# Random chain scission in a positive resist

Dear Marta,

The molecular weight of your exposed copolymer follows from two acts of counting. Counting molecules gives the number average $M_n$. Counting pairs of repeat units that are still connected gives the weight average $M_w$. Both are derived below, followed by the distribution of fragment sizes, the limit in which the starting chain length drops out, and a worked case for a chloroacrylate–methylstyrene copolymer with a raised scission yield.

## 1. Premises and conventions

All molecular weights are molar masses. The derivation rests on these premises.

1. The chains are linear. A scission breaks one backbone bond and turns one molecule into two. There is no crosslinking, no recombination and no loss of mass.
2. The yield $G$ is the number of scissions per reference energy $E_G$ = 100 eV of absorbed energy. It stays constant during exposure. The absorbed energy density $\varepsilon$ (energy per volume) and the mass density $\rho$ are uniform in the volume considered.
3. A chain consists of $N$ repeat units of equal molar mass $m$, and end groups carry no mass. Neighbouring units are joined by one breakable bond, so a chain has $N-1$ of them.
4. After the exposure each breakable bond has been cut with the same probability $p$, independently of all others.
5. The sample holds so many chains that its averages equal expectation values, by the law of large numbers.

If $n_i$ molecules have molar mass $M_i$, the two averages are

$$M_n=\frac{\sum_i n_iM_i}{\sum_i n_i},\qquad M_w=\frac{\sum_i n_iM_i^2}{\sum_i n_iM_i}.$$

## 2. The number average: count molecules

Take a volume $V$ of resist, with mass $\rho V$. By the definition of $M_n$, it holds $N_A\rho V/M_{n0}$ molecules before exposure and $N_A\rho V/M_n$ afterwards. The absorbed energy is $\varepsilon V$, so premise 2 gives $G\varepsilon V/E_G$ scissions. By premise 1, each of them adds one molecule:

$$\frac{N_A\rho V}{M_n}=\frac{N_A\rho V}{M_{n0}}+\frac{G\varepsilon V}{E_G}.$$

Division by $N_A\rho V$ yields

$$\boxed{\frac1{M_n}=\frac1{M_{n0}}+k,\qquad k=\frac{G\,\varepsilon}{E_G\,\rho N_A}}$$

The quantity $k$ is the amount of cuts, in moles, per mass of resist. This step used premises 1 and 2 alone: it needs neither equal chain lengths nor random positions of the cuts.

Now let all chains start with the same molar mass $M_0=Nm$. One mole of chains has mass $M_0$ and receives $kM_0$ moles of cuts, so the mean number of cuts per chain is

$$s=kM_0,\qquad\text{and}\qquad M_n=\frac{M_0}{1+s}.$$

The number $s$ is a mean, and it need not be an integer. Since a chain has $N-1$ bonds, each cut with probability $p$, we also have $s=(N-1)p$. A probability cannot exceed 1, so the premises require $s\le N-1$.

## 3. The weight average: count connected pairs

Let one chain break into fragments of $\ell_1,\ell_2,\dots$ units. Whatever the cuts, $\sum_i\ell_i=N$. The definition of $M_w$ therefore becomes

$$M_w=\frac{m}{N}\,\Big\langle\sum_i\ell_i^2\Big\rangle ,$$

where the brackets denote the expectation over the cuts.

A fragment of $\ell_i$ units contains $\ell_i^2$ ordered pairs $(a,b)$ of units, the pairs with $a=b$ included. Hence $\sum_i\ell_i^2$ is the number of ordered pairs whose two members sit in the same fragment. Units $a$ and $b$ do so if and only if all $|a-b|$ bonds between them are intact. With $q=1-p$, independence gives this event the probability $q^{|a-b|}$.

There are $N$ pairs with separation 0 and $2(N-d)$ ordered pairs with separation $d\ge1$. Thus

$$\Big\langle\sum_i\ell_i^2\Big\rangle=N+2S,\qquad S=\sum_{d=1}^{N-1}(N-d)\,q^d .$$

The case $N=3$ can be checked by listing the outcomes. No cut has probability $q^2$ and gives $3^2=9$. One cut has probability $2pq$ and gives $1+4=5$. Two cuts have probability $p^2$ and give $3$. The expectation is $9q^2+10pq+3p^2$, which for $p=1-q$ equals $3+4q+2q^2$, as the pair count says.

To sum $S$, subtract $qS$ from it. Shifting the index in $qS$ gives $qS=\sum_{d=2}^{N}(N-d+1)q^d$. In the difference, each power from $q^2$ to $q^N$ keeps the coefficient $-1$, while $q$ keeps $N-1$:

$$(1-q)S=(N-1)q-\sum_{d=2}^{N}q^d=Nq-\sum_{d=1}^{N}q^d=Nq-\frac{q(1-q^N)}{1-q}.$$

Dividing by $1-q=p$, with $p>0$, and inserting $S$ into $M_w=(m/N)(N+2S)$, we find

$$M_w=m\left[1+\frac{2q}{p}-\frac{2q(1-q^N)}{Np^2}\right]=m\left[\frac{2-p}{p}-\frac{2q(1-q^N)}{Np^2}\right].$$

This holds for any $N$ under the stated premises.

## 4. Long chains

Let $N\to\infty$ with $M_0$ and $s$ held fixed. Then $m=M_0/N$ and $p=s/(N-1)$, so that

$$Np\to s,\qquad q\to1,\qquad q^N=\left(1-\frac{s}{N-1}\right)^N\to e^{-s}.$$

The last limit follows from $N\ln[1-s/(N-1)]\to-s$. Dividing the finite-$N$ result by $M_0=Nm$ gives

$$\frac{M_w}{M_0}=\frac{2-p}{Np}-\frac{2q(1-q^N)}{(Np)^2}\;\longrightarrow\;\frac2s-\frac{2(1-e^{-s})}{s^2}.$$

On a common denominator this is

$$\boxed{\frac{M_w}{M_0}=\frac{2\,(s-1+e^{-s})}{s^2}}$$

For few cuts, expand $e^{-s}=1-s+s^2/2-s^3/6+\dots$. The bracket becomes $s^2/2-s^3/6+\dots$, so $M_w/M_0=1-s/3+\dots$. The weight average thus begins to fall with slope $-1/3$ in $s$, whereas $M_n/M_0=1/(1+s)$ begins with slope $-1$.

## 5. The distribution of fragments

The same limit gives the whole size distribution, and with it a second route to both averages. Measure position along the chain as a fraction of its length, from 0 to 1. A stretch of length $x$ is uncut with probability $q^{xN}\to e^{-sx}$, and a short stretch $dx$ contains a cut with probability $pN\,dx\to s\,dx$.

Fragments of length $x$ come from three sources.

- **The whole chain.** It survives with probability $e^{-s}$ and contributes at $x=1$.
- **End pieces.** One of the two chain ends is followed by an uncut stretch $x$ and then a cut in $dx$. The expected number is $2s\,e^{-sx}dx$.
- **Inner pieces.** A first cut lies anywhere in a range of length $1-x$, followed by an uncut stretch $x$ and a second cut in $dx$. The expected number is $s^2(1-x)e^{-sx}dx$.

Besides the surviving chain, the expected number of fragments per initial chain and per unit length is therefore

$$\nu(x)=\left[2s+s^2(1-x)\right]e^{-sx}=\frac{d^2F}{dx^2},\qquad F(x)=(1-x)\,e^{-sx}.$$

Indeed $F'=-e^{-sx}-s(1-x)e^{-sx}$, and another differentiation gives the bracket. The boundary values are $F(0)=1$, $F(1)=0$, $F'(0)=-(1+s)$ and $F'(1)=-e^{-s}$. Integration by parts, with the surviving chain added, now gives the moments:

$$e^{-s}+\int_0^1\nu\,dx=e^{-s}+F'(1)-F'(0)=1+s,$$

$$e^{-s}+\int_0^1x\,\nu\,dx=e^{-s}+F'(1)-F(1)+F(0)=1,$$

$$e^{-s}+\int_0^1x^2\nu\,dx=e^{-s}+F'(1)-2F(1)+2\int_0^1F\,dx=2\int_0^1(1-x)e^{-sx}dx .$$

The first line is the number of fragments per chain, in agreement with section 2. The second is conservation of mass. In the third, one more integration by parts gives

$$\int_0^1(1-x)e^{-sx}dx=\frac1s-\frac{1-e^{-s}}{s^2},$$

and twice this value is $M_w/M_0$ as in section 4.

## 6. The ratio $M_w/M_n$

Multiply $M_w/M_0$ by $M_0/M_n=1+s$ and use $(1+s)(s-1)=s^2-1$:

$$\frac{M_w}{M_n}=\frac{2(1+s)(s-1+e^{-s})}{s^2}=2-\frac{2\left[1-(1+s)e^{-s}\right]}{s^2}.$$

Integration by parts also shows that $\int_0^1u\,e^{-su}du=[1-(1+s)e^{-s}]/s^2$. Hence

$$\boxed{\frac{M_w}{M_n}=2-2\int_0^1u\,e^{-su}\,du}$$

At $s=0$ the integral is $1/2$ and the ratio is 1, as it must be for equal chains. For every $u>0$ the integrand falls as $s$ grows, so the ratio rises steadily with exposure. The integral is positive and smaller than $1/s^2$, so the ratio stays below 2 and tends to 2. Its initial rise is $M_w/M_n=1+2s/3+\dots$, because $\int_0^1u^2du=1/3$.

## 7. How the starting length drops out

Write both averages in terms of $k$, which contains the exposure and the material but not the chain length:

$$M_n=\frac1k\,\frac{s}{1+s},\qquad M_w=\frac2k\left[1-\frac{1-e^{-s}}{s}\right],\qquad s=kM_0 .$$

For $s\to\infty$ they tend to

$$M_n\to\frac1k=\frac{E_G\,\rho N_A}{G\,\varepsilon},\qquad M_w\to\frac2k ,$$

and $M_0$ is gone. The order of limits matters here: $N\to\infty$ was taken first, so in a finite chain the regime is $1\ll s\ll N$. The relative shortfall of $M_n$ from its limit is $1/(1+s)$, and that of $M_w$ is $(1-e^{-s})/s<1/s$. The remaining sensitivity to the starting length, at fixed $k$, is

$$\frac{d\ln M_n}{d\ln M_0}=1-\frac{kM_0}{1+kM_0}=\frac1{1+s}.$$

The distribution forgets $M_0$ as well. Put $z=sx=kM$, where $M$ is the molar mass of the fragment. Dividing $\nu(x)\,dx$ by the number of fragments $1+s$ gives the number fraction

$$\frac{\nu(x)\,dx}{1+s}=\frac{2+s-z}{1+s}\,e^{-z}dz\;\longrightarrow\;e^{-z}dz$$

at fixed $z$. The share of surviving whole chains, $e^{-s}/(1+s)$, vanishes. The limiting distribution of fragment mass is exponential with mean $1/k$.

**Unequal starting chains.** Suppose the starting material has a spread of molar masses $M$, and let $\langle\cdot\rangle_0$ be its number average, so that $\langle M\rangle_0=M_{n0}$. A chain of mass $M$ receives $kM$ cuts on average and contributes $M^2\cdot2(kM-1+e^{-kM})/(kM)^2$ to the sum of squared fragment masses. Dividing the average of this by $M_{n0}$ gives

$$M_w=\frac{2}{k^2M_{n0}}\left(kM_{n0}-1+\langle e^{-kM}\rangle_0\right)=\frac2k\left[1-\frac{1-\langle e^{-kM}\rangle_0}{kM_{n0}}\right].$$

The numerator $1-\langle e^{-kM}\rangle_0$ lies between 0 and 1, so $M_w\to2/k$ for any starting distribution once $kM_{n0}\to\infty$. If the start is itself exponential, then $\langle e^{-kM}\rangle_0=1/(1+kM_{n0})$, and the formula reduces to $M_w=2M_{n0}/(1+kM_{n0})=2M_n$. In that case the ratio is 2 before exposure and stays 2 throughout.

## 8. A copolymer with higher $G$

Consider a model copolymer of the chloroacrylate–methylstyrene kind. Its repeat unit is assumed to be one methyl α-chloroacrylate unit, $\mathrm{C_4H_5ClO_2}$, joined to one α-methylstyrene unit, $\mathrm{C_9H_{10}}$. The sum is $\mathrm{C_{13}H_{15}ClO_2}$. With atomic masses of 12.011 amu for C, 1.008 amu for H, 35.45 amu for Cl and 15.999 amu for O, the repeat unit has $m$ = 238.7 g/mol.

The other inputs are assumed parameters of the model:

- equal chains of $N$ = 250 repeat units, hence $M_0$ = 59.7 kg/mol
- mass density $\rho$ = 1.2 g/cm³
- absorbed energy density $\varepsilon$ = 5 eV/nm³
- scission yield $G$ = 2.4 for the higher-$G$ copolymer and $G$ = 1.2 for a reference copolymer that is otherwise identical

For the higher-$G$ copolymer, the density of cuts is $G\varepsilon/E_G$ = 0.120 nm⁻³. Division by $\rho N_A$ gives $k$ = 0.166 mol/kg, and $s=kM_0$ = 9.91 cuts per chain. The boxed formulas then give the middle column below. The last column repeats the calculation with chains of 500 repeat units.

| Quantity | Reference $G$ | Higher $G$ | Higher $G$, doubled chain |
|---|---|---|---|
| $s$ | 4.95 | 9.91 | 19.8 |
| $M_n$ (kg/mol) | 10.0 | 5.47 | 5.73 |
| $M_w$ (kg/mol) | 19.3 | 10.8 | 11.4 |
| $M_w/M_n$ | 1.92 | 1.98 | 1.99 |

Doubling the starting length raises the final $M_n$ by 4.8 percent, which shows the lost memory of $M_0$ in numbers.

Starting chains of 250 and 500 repeat units are compared in the figure, which plots the long-chain $M_n$ and $M_w$ against the absorbed energy density at fixed $G$ = 2.4 and $\rho$ = 1.2 g/cm³. At low exposure the curves pair up by starting length, at high exposure by the kind of average: the two $M_n$ curves merge, and so do the two $M_w$ curves.

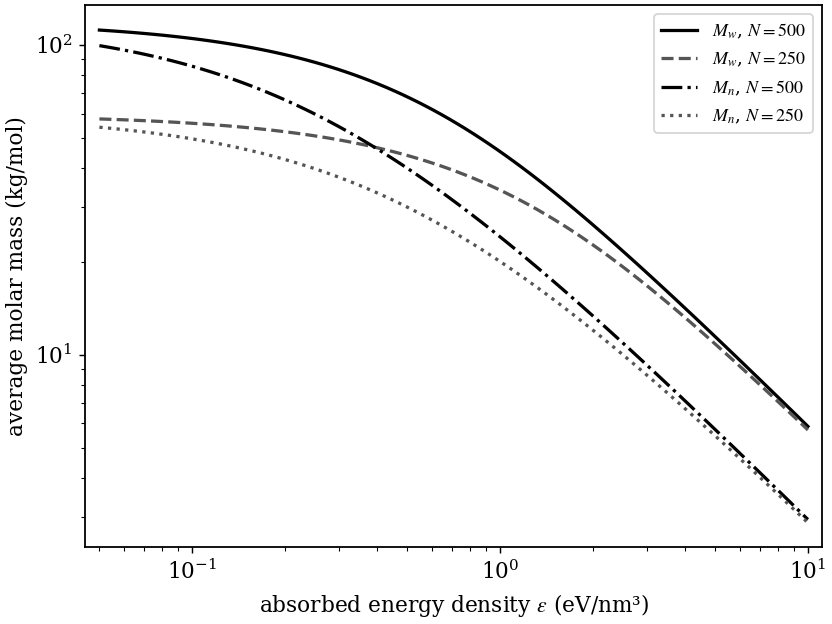

The long-chain formula can be compared with the finite-$N$ result of section 3. For the higher-$G$ copolymer, $p=s/(N-1)$ = 0.0398, and the finite-$N$ expression gives $M_w$ = 10.6 kg/mol. The long-chain value lies above it by 2.2 percent.

Finally, solve the first boxed equation for the energy density that brings a given start to a given target:

$$\varepsilon=\frac{E_G\,\rho N_A}{G}\left(\frac1{M_n}-\frac1{M_{n0}}\right).$$

At equal density, start and target, the required $\varepsilon$ is inversely proportional to $G$. To reach the $M_n$ of the higher-$G$ copolymer, the reference copolymer must absorb 10.0 eV/nm³ instead of 5 eV/nm³.

Yours,
Jonas